## Appendix: The equal-line assumption in two-beam contrast

An attenuated mask of intensity transmission $T=t^2$ gives a two-beam image of full contrast when its zeroth and first diffraction orders have equal amplitude. For equal lines and spaces this fixes $t=(\pi-2)/(\pi+2)$, or $T=$ 4.93 percent. The assumption examined here is the equality of the line and space widths on the mask. When it is dropped, the contrast of a high-transmission mask changes at first order in the width error, and the ideal transmission moves with it.

### Premises and the two-beam image

The mask is a thin grating whose diffraction amplitudes do not depend on the angle of incidence. Its clear spaces have amplitude transmission $1$ and its attenuating lines $-t$, with $0<t<1$; the minus sign is the 180-degree phase. All lengths are quoted at wafer scale, that is, mask lengths divided by the reduction ratio. The pitch is $p$, the clear fraction of a period is $w$, and $x=0$ lies at the centre of a clear space.

The source is a dipole of two equal, mutually incoherent point poles, polarised along the lines. The pupil is free of aberration and passes both orders equally. The poles sit at pupil coordinates $\pm\lambda/(2p)$, in units where the pupil edge is the numerical aperture. From the pole at $+\lambda/(2p)$, the orders $0$ and $-1$ land at $\pm\lambda/(2p)$, and the next orders land at $\pm3\lambda/(2p)$. Two beams form the image if

$$\frac{\lambda}{2p}<\mathrm{NA}<\frac{3\lambda}{2p}.$$

The setting is an ArF laser exposure with a wavelength of 193 nm, a numerical aperture of 1.35, a pitch of 80 nm and a mask of 20 percent intensity transmission. Here $\lambda/(2p)=$ 1.21 and $3\lambda/(2p)=$ 3.62, so the condition is met.

With real order amplitudes $a_0$ and $a_1=a_{-1}$, one pole gives

$$I(x)=\left|a_0e^{i\pi x/p}+a_1e^{-i\pi x/p}\right|^2=a_0^2+a_1^2+2a_0a_1\cos\frac{2\pi x}{p}.$$

The other pole gives the same intensity, so the sum has the same contrast. For $a_0>0$ this is

$$C=\frac{2a_0a_1}{a_0^2+a_1^2}=\frac{2r}{1+r^2},\qquad r=\frac{a_0}{a_1}.$$

### Where the assumption enters

Nothing so far has used the line width. It enters through the Fourier coefficients of the mask:

$$a_0=w-t(1-w),\qquad a_1=\frac{(1+t)\sin\pi w}{\pi}.$$

Setting $w=1/2$ gives $a_0=(1-t)/2$ and $a_1=(1+t)/\pi$, and $a_0=a_1$ then yields the ideal transmission quoted above.

Now let $w=1/2+\varepsilon$. A positive $\varepsilon$ widens each clear space by $\Delta=\varepsilon p$ and narrows each line by the same amount. The amplitude ratio becomes

$$r(\varepsilon)=\frac{r_0+\pi\varepsilon}{\cos\pi\varepsilon},\qquad r_0=\frac{\pi(1-t)}{2(1+t)}.$$

The two orders respond differently. The zeroth order is the mean transmission and changes linearly with $\varepsilon$. The first order is stationary at $w=1/2$ and changes at second order. The linear change in $r$ therefore comes from the zeroth order alone.

### The first correction

Expanding the ratio gives $r=r_0+\pi\varepsilon+\tfrac12\pi^2r_0\varepsilon^2+O(\varepsilon^3)$. The derivatives of the contrast are

$$\frac{dC}{dr}=\frac{2(1-r^2)}{(1+r^2)^2},\qquad \frac{d^2C}{dr^2}=-\frac{4r(3-r^2)}{(1+r^2)^3}.$$

Combining them, with $C_0=2r_0/(1+r_0^2)$,

$$C=C_0+\frac{2\pi(1-r_0^2)}{(1+r_0^2)^2}\,\varepsilon-\frac{\pi^2r_0\left[4+(1-r_0^2)^2\right]}{(1+r_0^2)^3}\,\varepsilon^2+O(\varepsilon^3).$$

The linear term is the first correction. It vanishes at $r_0=1$, where the expansion reduces to $C=1-\pi^2\varepsilon^2/2+O(\varepsilon^3)$. A mask above the ideal transmission has $r_0<1$: its zeroth order is too weak, and a wider clear space strengthens it. The quadratic term is negative for every $r_0>0$, so to this order a narrowing costs more contrast than an equal widening gains.

The same change in $w$ moves the ideal transmission. Equating $a_0$ and $a_1$ at general $w$ gives

$$\frac{t}{1+t}=g(w),\qquad g(w)=w-\frac{\sin\pi w}{\pi},\qquad t_{\rm ideal}=\frac{g}{1-g}.$$

Since $g'(1/2)=1$ and $1-g(1/2)=(\pi+2)/(2\pi)$,

$$t_{\rm ideal}=\frac{\pi-2}{\pi+2}+\frac{4\pi^2}{(\pi+2)^2}\,\varepsilon+O(\varepsilon^2).$$

### Size for the 20 percent mask

For the stated mask $t=$ 0.447 and $r_0=$ 0.600, so equal lines and spaces give $C_0=$ 0.882. Take a widening of $\Delta=$ 2 nm, which is $\varepsilon=$ 0.0250. The linear correction to the contrast is $+$0.0544, and the quadratic term is $-$0.00649. The unexpanded formula gives a gain of 0.0479, which recovers 40.8 percent of the contrast missing at equal widths. Narrowing the space by the same amount loses 0.0610.

At the widened space, the ideal intensity transmission rises from 4.93 to 6.87 percent. Squaring the linear formula for $t_{\rm ideal}$ gives 6.73 percent.

The widening can also be chosen to make the given mask ideal. Because $g'(w)=1-\cos\pi w>0$ for $0<w<1$, the equation $g(w)=t/(1+t)$ has a single solution there. In terms of $\varepsilon$ it reads

$$\varepsilon+\frac{1-\cos\pi\varepsilon}{\pi}=\frac{1-r_0}{\pi}.$$

Keeping the linear term alone gives $\Delta=$ 10.2 nm, while the full equation gives $\Delta=$ 8.71 nm. The second term on the left is positive, which is why the full result is smaller.

| Widening $\Delta$ (nm) | Clear fraction $w$ | $C$, linear | $C$, full | Relative dose |
|---|---|---|---|---|
| $-$2 | 0.475 | 0.828 | 0.821 | 1.07 |
| 0 | 1/2 | 0.882 | 0.882 | 1 |
| 2 | 0.525 | 0.937 | 0.930 | 0.935 |
| 8.71 | 0.609 | 1.12 | 1 | 0.766 |

In the last row the linear estimate exceeds unity. The inequality $(a_0-a_1)^2\ge0$ forbids this, so the linear estimate cannot be used for a widening of that size.

The full contrast bends away from the linear estimate, touches unity at $\Delta=$ 8.71 nm and then falls, while the linear estimate keeps rising through the bound. Adding the quadratic term brings the expansion close to the full curve over the whole range shown. The curves give $C$ against the widening $\Delta$ for the mask of 20 percent transmission at a fixed pitch of 80 nm.

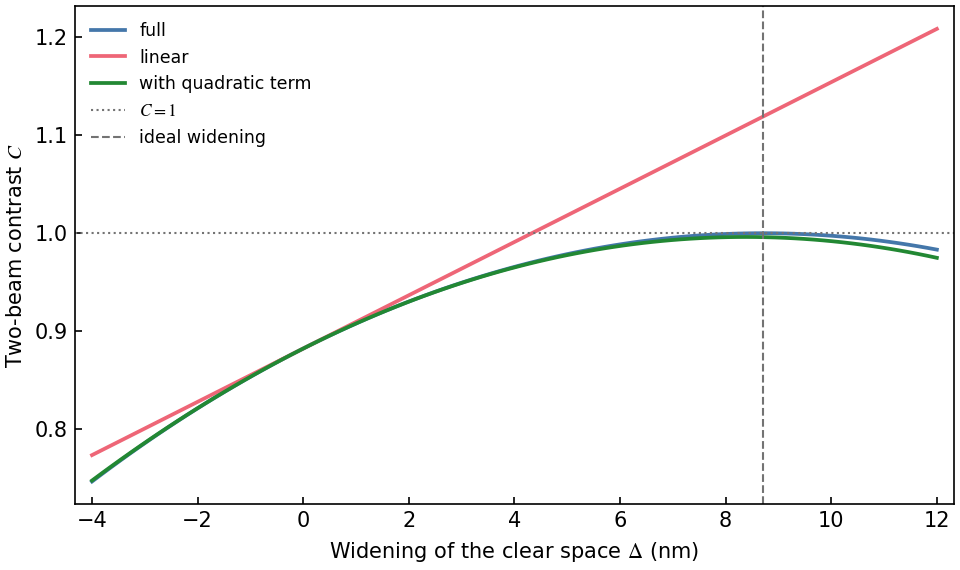

The dose column refers to a resist modelled by a fixed intensity threshold, with the dose set so that the threshold equals the mean image intensity $a_0^2+a_1^2$. The relative dose is then the inverse ratio of the mean intensities. The edges fall at $x=\pm p/4$ whatever the value of $C$, so the printed lines and spaces stay equal although those on the mask are not. At these edges the logarithmic slope of the image, multiplied by the printed width $p/2$, is

$$\frac p2\left|\frac{d\ln I}{dx}\right|_{x=p/4}=\pi C.$$

It rises from 2.77 for equal widths on the mask to 3.14 for the widening in the last row. Under the stated premises, the 20 percent mask thus reaches full two-beam contrast without a change of film: the ideal transmission belongs to a clear fraction as well as to a phase.